\section*{Question}

\textbf{Would a thermometer really read the ``effective temperature'' of an ageing system?}

Suppose I cool a magnetic sample, say CdCr$_{1.7}$In$_{0.3}$S$_4$, and at a time $t_w$ after the cooling I record with a SQUID both the noise of its magnetic moment and its response to a small field. Suppose also that the two do not satisfy the fluctuation-dissipation theorem at the temperature of the cryostat. I can divide the noise by the response and call the quotient an effective temperature, but so far that is a definition. Can it be derived as the reading of a thermometer? Does it decide which way heat flows? And which Fourier convention goes with which factor of 2?

\section*{Answer}

Take as the thermometer a harmonic oscillator of frequency $\omega$, coupled weakly and linearly to the noisy observable. We shall find that the noise feeds energy into the oscillator at a fixed rate, while the response removes energy at a rate proportional to the energy already there. The two balance at a mean energy $k_BT_{\rm eff}$, which is your quotient, and heat flows into the thermometer when its own temperature is below $T_{\rm eff}$.

\subsection*{Conventions}

Time $t$ is counted from the quench, so $t$ is the age of the system. Let $O$ be an observable and $h$ its conjugate field, which adds $-hO$ to the energy. Angular brackets denote an average over repetitions of the whole experiment, quench included, and a bar denotes the complex conjugate. Write $O_0(t)$ for the history of the observable without field, and take $\langle O_0(t)\rangle=0$. The correlation and response functions are
\begin{equation}
C(t,s)=\langle O_0(t)O_0(s)\rangle,\qquad
R(t,s)=\left.\frac{\delta\langle O(t)\rangle}{\delta h(s)}\right|_{h=0},
\end{equation}
with $R=0$ for $s>t$. Ageing means that they depend on the age as well as on the lag $\tau=t-s$. No relation between $C$ and $R$ is assumed.

Both transforms are one-sided and are taken over the lag at a fixed later time:
\begin{equation}\label{eq:transforms}
\begin{aligned}
\tilde C(\omega,t)&=\int_0^\infty d\tau\,e^{i\omega\tau}\,C(t,t-\tau),\\
\chi(\omega,t)&=\int_0^\infty d\tau\,e^{i\omega\tau}\,R(t,t-\tau)=\chi'+i\chi''.
\end{aligned}
\end{equation}
The integrands are set to zero for times before the quench. With this sign, a field $\mathrm{Re}\,(h_0e^{-i\omega t})$ produces the mean value $\mathrm{Re}\,(\chi h_0e^{-i\omega t})$.

\subsection*{Premises}

\begin{enumerate}
\item \emph{Classical oscillator, linear coupling.} The thermometer has coordinate $x$, mass $m$, frequency $\omega>0$ and energy
\begin{equation}
\mathcal E=\tfrac12m\dot x^2+\tfrac12m\omega^2x^2,\qquad E=\langle\mathcal E\rangle .
\end{equation}
At the age $t_w$ an interaction energy $-axO$ is switched on, and $a$ stays constant afterwards. The state of the oscillator at $t_w$ is statistically independent of $O_0$.

\item \emph{Linear back-action.} The system feels the field $h=ax$ and responds linearly, with the same $R$ in each history:
\begin{equation}\label{eq:back}
O(t)=O_0(t)+a\int_{t_w}^t ds\,R(t,s)\,x(s).
\end{equation}

\item \emph{Finite memory and absorption.} The functions $C(t,t-\tau)$ and $R(t,t-\tau)$ decay with $\tau$ at least exponentially, over a memory time $\tau_m\ll t_w$. At fixed $\tau$ they change with $t$ on the scale of the age. The system absorbs at the frequency of the oscillator: $\chi''(\omega,t)>0$.

\item \emph{Weak coupling.} Define $\varepsilon=a^2/(m\omega^2)$, so that $\varepsilon\chi$ is a pure number. We require $\varepsilon|\chi|\ll1$ at all frequencies, and $\varepsilon\omega|\chi(\omega,t)|\,\tau_m\ll1$. We work to leading order in $a$.

\item \emph{Slow ageing.} The coupling is nevertheless large enough that $\varepsilon\omega\chi''(\omega,t_w)\,t_w\gg1$.
\end{enumerate}

\subsection*{Step 1: an equation for the amplitude}

The interaction exerts the force $aO$ on the oscillator, so
\begin{equation}\label{eq:eom}
m\ddot x+m\omega^2x=aO(t).
\end{equation}
Multiplying by $\dot x$ gives $d\mathcal E/dt=aO\dot x$. Since $a$ is constant, no work is done from outside after $t_w$. We define the heat flux from the system into the thermometer as the mean power
\begin{equation}
J=a\langle O\dot x\rangle .
\end{equation}

To separate the fast oscillation from the slow exchange of energy, introduce the complex amplitude
\begin{equation}\label{eq:Adef}
A=(\dot x-i\omega x)\,e^{i\omega t},\qquad \mathcal E=\tfrac12m|A|^2 .
\end{equation}
Taking real and imaginary parts of $Ae^{-i\omega t}$ inverts the definition:
\begin{equation}\label{eq:invert}
x=\frac{i}{2\omega}\left(Ae^{-i\omega t}-\bar Ae^{i\omega t}\right),\qquad
\dot x=\frac12\left(Ae^{-i\omega t}+\bar Ae^{i\omega t}\right).
\end{equation}
When \eqref{eq:Adef} is differentiated, the terms in $\dot x$ cancel and leave $\dot A=(\ddot x+\omega^2x)e^{i\omega t}$. By \eqref{eq:eom} this equals $(a/m)e^{i\omega t}O$, so $A$ is constant for the uncoupled oscillator. Now insert \eqref{eq:back}, express $x(s)$ by \eqref{eq:invert}, and put $s=t-\tau$:
\begin{equation}\label{eq:Afull}
\begin{aligned}
\dot A={}&\frac am\,e^{i\omega t}O_0(t)
+\frac{ia^2}{2m\omega}\int_0^{t-t_w}d\tau\,R(t,t-\tau)\\
&\times\left[A(t-\tau)\,e^{i\omega\tau}-\bar A(t-\tau)\,e^{2i\omega t}e^{-i\omega\tau}\right].
\end{aligned}
\end{equation}
So far we have used premises 1 and 2. The first term is the drive by the spontaneous fluctuations. The second is the oscillator's own earlier motion, returned to it by the response of the system.

\subsection*{Step 2: the response damps the oscillator}

Premises 3 and 4 simplify \eqref{eq:Afull} in three ways.

First, once $t-t_w$ is large compared with $\tau_m$, the response has decayed before the upper limit is reached. That limit can then be moved to infinity.

Second, $\dot A$ is of order $a$, so $A(t-\tau)-A(t)$ is of order $a$ for lags within the memory time. The integral already carries a factor $a^2$. Replacing $A(t-\tau)$ by $A(t)$ therefore changes the equation at order $a^3$, which we drop. By \eqref{eq:transforms} the integral becomes $\chi A-\bar\chi\bar Ae^{2i\omega t}$.

Third, the term in $\bar A$ has a coefficient of modulus $\varepsilon\omega|\chi|/2$ and rotates at the frequency $2\omega$. Its time integral is a bounded oscillation of relative amplitude $\varepsilon|\chi|/4$, which is small by premise 4. The effect of the term in $A$, in contrast, accumulates with the elapsed time. We average over a period, which removes the rotating term and leaves
\begin{equation}\label{eq:Aslow}
\dot A=-\left(\frac\Gamma2+i\,\delta\omega\right)A+\frac am\,e^{i\omega t}O_0(t),
\end{equation}
where
\begin{equation}\label{eq:Gamma}
\Gamma(t)=\frac{a^2\chi''(\omega,t)}{m\omega}=\varepsilon\omega\chi'',\qquad
\delta\omega(t)=-\frac{a^2\chi'(\omega,t)}{2m\omega}.
\end{equation}
Thus $\chi'$ shifts the frequency, and $\chi''$ damps the energy at the rate $\Gamma$. Premise 3 makes $\Gamma$ positive, and premises 4 and 5 order the time scales as
\begin{equation}
\frac1\omega,\ \tau_m\ \ll\ \frac1\Gamma\ \ll\ t_w .
\end{equation}

\subsection*{Step 3: the noise heats the oscillator}

Multiply \eqref{eq:Aslow} by $m\bar A$, take the real part and average. The frequency shift drops out because its coefficient is imaginary:
\begin{equation}\label{eq:Eraw}
\frac{dE}{dt}=-\Gamma E+a\,\mathrm{Re}\left\langle e^{i\omega t}O_0(t)\,\bar A(t)\right\rangle .
\end{equation}
The last average is nonzero because $A$ has been driven by earlier values of the same noise. To evaluate it, solve the linear equation \eqref{eq:Aslow} with an integrating factor:
\begin{equation}\label{eq:Asol}
A(t)=e^{-\Lambda(t,t_w)}A(t_w)+\frac am\int_{t_w}^tds\,e^{-\Lambda(t,s)}e^{i\omega s}O_0(s),
\end{equation}
where $\Lambda(t,s)$ is the integral of $\Gamma/2+i\,\delta\omega$ from $s$ to $t$. The initial amplitude is independent of $O_0$, which has zero mean, so it contributes nothing to the average. The second term gives
\begin{equation}
\left\langle e^{i\omega t}O_0(t)\,\bar A(t)\right\rangle
=\frac am\int_0^{t-t_w}d\tau\,e^{-\bar\Lambda(t,t-\tau)}\,e^{i\omega\tau}\,C(t,t-\tau).
\end{equation}
The correlation function confines the integral to lags of order $\tau_m$. For these, $|\Lambda|$ is of order $\varepsilon\omega|\chi|\tau_m$, which is small by premise 4, so $e^{-\bar\Lambda}$ is replaced by 1. The upper limit goes to infinity as before, and the right side becomes $(a/m)\tilde C(\omega,t)$. The transform is one-sided because the amplitude depends on the past of the noise. Equation \eqref{eq:Eraw} now closes:
\begin{equation}\label{eq:balance}
\frac{dE}{dt}=\frac{a^2}{m}\,\mathrm{Re}\,\tilde C(\omega,t)-\frac{a^2\chi''(\omega,t)}{m\omega}\,E .
\end{equation}

\subsection*{Step 4: the reading}

The right side of \eqref{eq:balance} vanishes when $E$ equals
\begin{equation}\label{eq:Teff}
\boxed{\,k_BT_{\rm eff}(\omega,t)=\frac{\omega\,\mathrm{Re}\,\tilde C(\omega,t)}{\chi''(\omega,t)}\,}
\end{equation}
and in terms of this quantity the energy balance reads
\begin{equation}\label{eq:rate}
\frac{dE}{dt}=\Gamma\,(k_BT_{\rm eff}-E).
\end{equation}
Gain and loss both carry the factor $a^2/m$. The coupling and the mass therefore set the speed of the thermometer and cancel from its reading.

We still have to show that $E$ reaches this value, since $T_{\rm eff}$ drifts as the system ages. Equation \eqref{eq:rate} holds from a few memory times after $t_w$. The change of $E$ during that first interval vanishes with $a$, so the initial value may be taken at $t_w$. The difference $D=E-k_BT_{\rm eff}$ obeys $\dot D=-\Gamma D-k_B\,\partial_tT_{\rm eff}$, whose solution is
\begin{equation}
D(t)=D(t_w)\,e^{-\int_{t_w}^t\Gamma\,du}-k_B\int_{t_w}^tds\,e^{-\int_s^t\Gamma\,du}\,\partial_sT_{\rm eff}.
\end{equation}
Let $\Gamma_{\min}$ be the smallest damping rate during the measurement. Bounding each exponential with it and doing the integral over $s$ gives
\begin{equation}\label{eq:bound}
|D(t)|\le|D(t_w)|\,e^{-\Gamma_{\min}(t-t_w)}+\frac{k_B\max|\partial_tT_{\rm eff}|}{\Gamma_{\min}} .
\end{equation}
The first term is the fading memory of how the oscillator was prepared. The second bounds the lag behind the drift; by premise 3 it is of order $k_BT_{\rm eff}/(\Gamma t_w)$, which premise 5 makes small compared with $k_BT_{\rm eff}$. Hence, under premises 1 to 5,
\begin{equation}
E=k_BT_{\rm eff}(\omega,t_w)\qquad\text{for}\qquad \Gamma^{-1}\ll t-t_w\ll t_w .
\end{equation}
By equipartition, a classical oscillator in equilibrium at temperature $T$ has mean energy $k_BT$. A thermometer calibrated in this way reads $T_{\rm eff}$.

If $O_0$ is in addition a Gaussian process, the whole distribution follows. After the transient, \eqref{eq:Asol} makes $A$ linear in $O_0$ and therefore Gaussian. The source in the equation for $\langle A^2\rangle$ rotates as $e^{2i\omega t}$ and averages to zero, so the real and imaginary parts of $A$ are independent and have equal variances. The probability density in phase space is then proportional to $\exp(-m|A|^2/2E)=\exp(-\mathcal E/k_BT_{\rm eff})$, the Gibbs distribution at $T_{\rm eff}$.

Premise 3 can also be widened to allow a plateau in $C$. Let $O_0$ contain an independent random part $O_f$, of zero mean and variance $q$, that stays frozen during the measurement. It exerts a constant force, which at leading order displaces the centre of oscillation by $aO_f/(m\omega^2)$ and adds $\varepsilon q/2$ to $E$. For $\varepsilon q\ll k_BT_{\rm eff}$ the reading is therefore still \eqref{eq:Teff}, with the plateau subtracted from $C$ before it is transformed.

\subsection*{Step 5: spectra, and a check without period averaging}

Hold the age fixed, so that $C$ and $R$ are functions of the lag alone and $C$ is even in it. The two-sided noise spectrum is then
\begin{equation}
S(\Omega)=\int_{-\infty}^{\infty}d\tau\,e^{i\Omega\tau}C(\tau)=2\,\mathrm{Re}\,\tilde C(\Omega).
\end{equation}
The spectrum per hertz on positive frequencies, normalised by $\int_0^\infty S_+\,df=C(0)$, is $S_+(f)=2S(2\pi f)$. With $\omega=2\pi f$, the three conventions give
\begin{equation}\label{eq:conv}
k_BT_{\rm eff}=\frac{\omega\,\mathrm{Re}\,\tilde C}{\chi''}=\frac{\omega S}{2\chi''}=\frac{\pi fS_+}{2\chi''}.
\end{equation}

At fixed age, \eqref{eq:eom} and \eqref{eq:back} can be solved by Fourier transformation:
\begin{equation}
x(\Omega)=\frac{a\,O_0(\Omega)}{m(\omega^2-\Omega^2)-a^2\chi(\Omega)} .
\end{equation}
This stationary solution is stable. Indeed, causality makes $\chi$ analytic in the upper half-plane, where the maximum modulus principle keeps $\varepsilon|\chi|$ small. A zero of the denominator there would have to lie near $\pm\omega$, but the zeros near these points are at $\pm(\omega+\delta\omega)-i\Gamma/2$, in the lower half-plane. Adding the mean kinetic and potential energies, and folding the integral onto positive frequencies, gives
\begin{equation}\label{eq:spectral}
E=\frac{ma^2}{\pi}\int_0^\infty d\Omega\,
\frac{(\Omega^2+\omega^2)\,\mathrm{Re}\,\tilde C(\Omega)}{\left|m(\omega^2-\Omega^2)-a^2\chi(\Omega)\right|^2}.
\end{equation}
As $a\to0$, frequencies away from the resonance contribute at order $a^2$. Near the resonance the denominator becomes $4m^2\omega^2[(\Omega-\omega-\delta\omega)^2+\Gamma^2/4]$, and the numerator can be evaluated at $\Omega=\omega$. The integral of the inverse square bracket across the peak is $2\pi/\Gamma$, so
\begin{equation}
E\to\frac{ma^2}{\pi}\,\frac{2\omega^2\,\mathrm{Re}\,\tilde C(\omega)}{4m^2\omega^2}\,\frac{2\pi}{\Gamma}
=\frac{\omega\,\mathrm{Re}\,\tilde C(\omega)}{\chi''(\omega)},
\end{equation}
in agreement with \eqref{eq:Teff}. The thermometer samples the noise and the response in a band of width $\Gamma$ around its resonance.

\subsection*{Step 6: the direction of heat flow}

The right side of \eqref{eq:rate} is the power $J$ delivered by the system. Prepare the oscillator in equilibrium at a temperature $T_*$, so that $E=k_BT_*$, and then couple it. For times long compared with $\tau_m$ and $1/\omega$ but short compared with $1/\Gamma$, its energy keeps this value at leading order, and the flux averaged over a period is
\begin{equation}\label{eq:flux}
\boxed{\,J=\frac{a^2}{m\omega}\,\chi''(\omega,t_w)\,k_B\left[T_{\rm eff}(\omega,t_w)-T_*\right]}
\end{equation}
Since $\chi''>0$, heat flows from the system into the thermometer for $T_*<T_{\rm eff}$, and from the thermometer into the system for $T_*>T_{\rm eff}$.

For a steady flux, attach the oscillator to a bath of its own at $T_*$. This adds to \eqref{eq:eom} a Langevin force $-m\gamma\dot x+\zeta(t)$, where $\zeta$ is independent of $O_0$ and
\begin{equation}
\langle\zeta(t)\zeta(s)\rangle=2m\gamma k_BT_*\,\delta(t-s).
\end{equation}
Take $\gamma\ll\omega$ and $\gamma\tau_m\ll1$, so that Steps 2 and 3 still apply. By \eqref{eq:invert}, the friction adds $-\gamma A/2$ to $\dot A$ after averaging, and hence $-\gamma E$ to $dE/dt$. The one-sided transform of the noise correlation takes half the weight of the delta function and equals $m\gamma k_BT_*$. It enters \eqref{eq:balance} in the same way as $a^2\,\mathrm{Re}\,\tilde C$, so
\begin{equation}
\frac{dE}{dt}=\Gamma(k_BT_{\rm eff}-E)+\gamma(k_BT_*-E).
\end{equation}
Setting the derivative to zero, and inserting the resulting $E$ into the first term, gives
\begin{equation}\label{eq:series}
E=k_B\frac{\Gamma T_{\rm eff}+\gamma T_*}{\Gamma+\gamma},\qquad
J=\frac{\Gamma\gamma}{\Gamma+\gamma}\,k_B(T_{\rm eff}-T_*).
\end{equation}
This is the flux through two thermal conductances, $k_B\Gamma$ and $k_B\gamma$, in series. For $\gamma\gg\Gamma$ it reduces to \eqref{eq:flux}. Whatever the ratio of the two rates, it vanishes at $T_*=T_{\rm eff}$. The temperature defined by zero heat flow thus coincides with the one defined by the mean energy.

\subsection*{Step 7: relation to the fluctuation-dissipation theorem}

Suppose that, for $s<t$ and some constant $X>0$,
\begin{equation}\label{eq:fdr}
R(t,s)=\frac{X}{k_BT}\,\frac{\partial C(t,s)}{\partial s}.
\end{equation}
The case $X=1$ is the classical fluctuation-dissipation theorem for equilibrium at $T$. At fixed $t$ we have $\partial_s=-\partial_\tau$. Integrate by parts in \eqref{eq:transforms}; premise 3 removes the boundary term at large lag, and
\begin{equation}
\chi(\omega,t)=\frac{X}{k_BT}\left[C(t,t)+i\omega\,\tilde C(\omega,t)\right].
\end{equation}
Because $C(t,t)$ is real, the imaginary part is $\chi''=X\omega\,\mathrm{Re}\,\tilde C/(k_BT)$, and \eqref{eq:Teff} gives $T_{\rm eff}=T/X$ at each frequency. In equilibrium the oscillator therefore reads the bath temperature.

Next let $O$ be a sum of independent parts $O_j$, each obeying \eqref{eq:fdr} with its own value $T_j$ of $T/X$. Correlations add and responses add, and each part satisfies $\omega\,\mathrm{Re}\,\tilde C_j=k_BT_j\chi_j''$. It follows that
\begin{equation}\label{eq:mean}
T_{\rm eff}(\omega,t)=\frac{\sum_jT_j\,\chi_j''(\omega,t)}{\sum_j\chi_j''(\omega,t)} .
\end{equation}
The reading is the mean of the $T_j$, weighted by the absorption of each part at the frequency of the thermometer. When the $T_j$ differ, it depends on frequency and age through these weights.

\subsection*{Numerical illustration: an ageing magnet in a SQUID-read circuit}

Take a model magnet with assumed parameters. The numbers below belong to this model and are not properties of CdCr$_{1.7}$In$_{0.3}$S$_4$.

\textbf{The thermometer.} The observable is the magnetic moment $M$ of a sample of volume $V_s$, along the axis of a long superconducting coil of volume $V_c$ with $n$ turns per unit length. The coil produces a field $g=\mu_0n$ per unit current and has inductance $L=\mu_0n^2V_c$. A capacitor $C_e$ closes a lossless circuit, whose flux $\Phi$ is read by a SQUID that we assume does not disturb it. The current is $(\Phi-gM)/L$, so with $Q$ the charge on the capacitor the energy is
\begin{equation}
\frac{Q^2}{2C_e}+\frac{(\Phi-gM)^2}{2L}
=\frac{Q^2}{2C_e}+\frac{\Phi^2}{2L}-\frac gL\,\Phi M+\frac{g^2M^2}{2L}.
\end{equation}
We count the last term as part of the sample's energy, so that $C$ and $R$ refer to the sample in the coil at $\Phi=0$. The rest has the form of premise 1, with
\begin{equation}
x=\Phi,\quad m=C_e,\quad \omega^2=\frac1{LC_e},\quad a=\frac gL,\quad
\varepsilon=\frac{g^2}{L}=\frac{\mu_0}{V_c}.
\end{equation}
Write $\chi=V_s\kappa/\mu_0$, where $\kappa$ is the dimensionless volume susceptibility, and let $\eta=V_s/V_c$ be the filling factor. Then $\varepsilon\chi=\eta\kappa$, and \eqref{eq:Gamma} becomes $\Gamma=\eta\omega\kappa''$.

\textbf{The magnet.} Let $M=M_1+M_2$, with two independent parts that obey
\begin{equation}
\tau_j(t)\,\dot M_j=-M_j+\chi_j^0h+\xi_j(t),\qquad \chi_j^0=\frac{V_s\kappa_j}{\mu_0}.
\end{equation}
The noises are Gaussian, with $\langle\xi_j(t)\xi_j(s)\rangle=2k_BT_j\chi_j^0\tau_j(t)\,\delta(t-s)$. Part 1 has a constant relaxation time and is in equilibrium with the cryostat, $T_1=T$. Part 2 has a fixed noise temperature $T_2$ and slows down with age as $\tau_2(t)=\sqrt{\tau_0t}$.

These equations are linear, so premise 2 holds. Without field, the variance $v_j$ of $M_j$ obeys $\tau_j\dot v_j=-2v_j+2k_BT_j\chi_j^0$. We start it at $k_BT_j\chi_j^0$, where it then stays. Solving the linear equation from $s$ to $t$ gives
\begin{equation}
C_j(t,s)=k_BT_j\chi_j^0\,e^{-\int_s^tdu/\tau_j(u)},\qquad
R_j(t,s)=\frac{\chi_j^0}{\tau_j(s)}\,e^{-\int_s^tdu/\tau_j(u)} .
\end{equation}
Differentiation shows that $\partial_sC_j=k_BT_jR_j$, so \eqref{eq:mean} applies. For $\tau_2\ll t_w$ the relaxation time is constant over the memory to leading order in $\tau_2/t_w$. The transforms are then those of simple exponentials:
\begin{equation}\label{eq:model}
\kappa=\sum_j\frac{\kappa_j}{1-i\omega\tau_j},\qquad
\kappa_j''=\frac{\kappa_j\,\omega\tau_j}{1+\omega^2\tau_j^2},\qquad
T_{\rm eff}=\frac{T\kappa_1''+T_2\kappa_2''}{\kappa_1''+\kappa_2''}.
\end{equation}

\textbf{The numbers.} The cryostat is at $T=10$ K. For the magnet assume $T_2=30$ K, $\kappa_1=0.1$, $\kappa_2=0.2$, $\tau_1=1$ ms, $\tau_0=0.001$ ms and $V_s=1$ cm$^3$. For the circuit assume $V_c=100$ cm$^3$, $L=1$ H and $\omega=100$ s$^{-1}$. These give $\eta=0.010$, $C_e=1.0 \times 10^{-4}$ F and $f=15.9$ Hz. Equation \eqref{eq:model} yields, at three ages:

\begin{center}
\begin{tabular}{ccccc}
\hline
$t_w$ (s) & $\tau_2$ (ms) & $\kappa''$ & $1/\Gamma$ (s) & $T_{\rm eff}$ (K)\\
\hline
$1000$ & $31.6$ & $0.0674$ & $14.8$ & $27.1$\\
$10000$ & $100$ & $0.0297$ & $33.7$ & $23.3$\\
$100000$ & $316$ & $0.0162$ & $61.7$ & $17.8$\\
\hline
\end{tabular}
\end{center}

The memory time is $\tau_m=\tau_2$, and in all three rows the premises are met. The ratio $\tau_m/t_w$ is at most $3.2 \times 10^{-5}$. The product $\varepsilon|\chi|$ is bounded by $\eta(\kappa_1+\kappa_2)=0.0030$, and $\varepsilon\omega|\chi|\tau_m$ is at most $0.032$. The product $\Gamma t_w$ is at least $67$. The reading falls from near $T_2$ towards $T$ because the absorption peak of part 2 moves further below $\omega$, which reduces its weight in \eqref{eq:mean}.

The plot below shows $T_{\rm eff}$ from \eqref{eq:model} against $\omega$ for the same magnet at the three ages, with the frequency of the table, $\omega=100$ s$^{-1}$, marked. A slow thermometer reads nearly $T_2=30$ K and a fast one nearly the cryostat temperature $T=10$ K, and the crossover moves to lower frequencies as the sample ages. At each frequency the coupling has to be chosen so that premises 4 and 5 still hold.

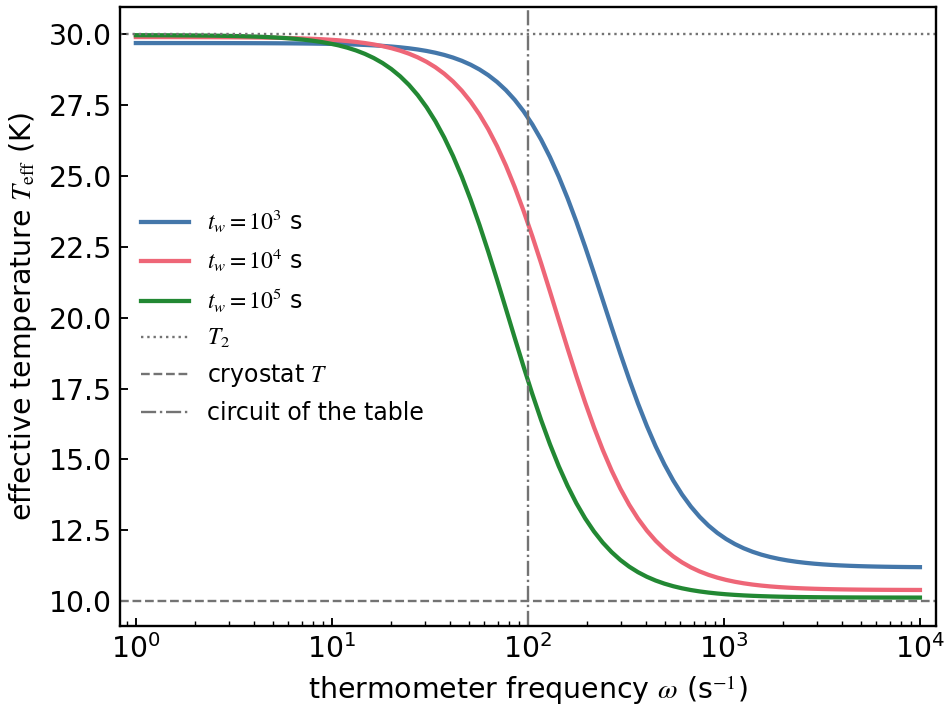

Now take the age $t_w=10000$ s. A measurement of the noise of the moment gives $S_+=3.05 \times 10^{-25}$ A$^2$\,m$^4$\,Hz$^{-1}$, and a measurement of the response gives $\chi''=0.0236$ A\,m$^2$\,T$^{-1}$. By \eqref{eq:conv}, their quotient is $T_{\rm eff}=23.33$ K. Numerical integration of \eqref{eq:spectral} at the actual coupling gives $E/k_B=23.38$ K, a relative difference of $0.20$\%. The lag term of \eqref{eq:bound}, evaluated at this age, is $|\partial_tT_{\rm eff}|/\Gamma=0.0073$ K.

Half the mean energy is in the term $\Phi^2/2L$. The SQUID therefore sees a root-mean-square flux $\sqrt{Lk_BT_{\rm eff}}=1.79 \times 10^{-11}$ Wb, compared with $1.18 \times 10^{-11}$ Wb for a sample in equilibrium with the cryostat.

Finally, by \eqref{eq:flux}, a circuit prepared at the cryostat temperature receives $J=5.47 \times 10^{-24}$ W from the sample, while one prepared at $T_2$ has $J=-2.73 \times 10^{-24}$ W and loses heat to it. If the circuit is tied to the cryostat with an assumed damping rate $\gamma=0.5$ s$^{-1}$, for which $\gamma\tau_m=0.050$, equation \eqref{eq:series} gives a steady flux of $5.16 \times 10^{-24}$ W from the sample through the circuit into the cryostat. This flux stops when the circuit's own bath is warmed to $T_*=23.3$ K.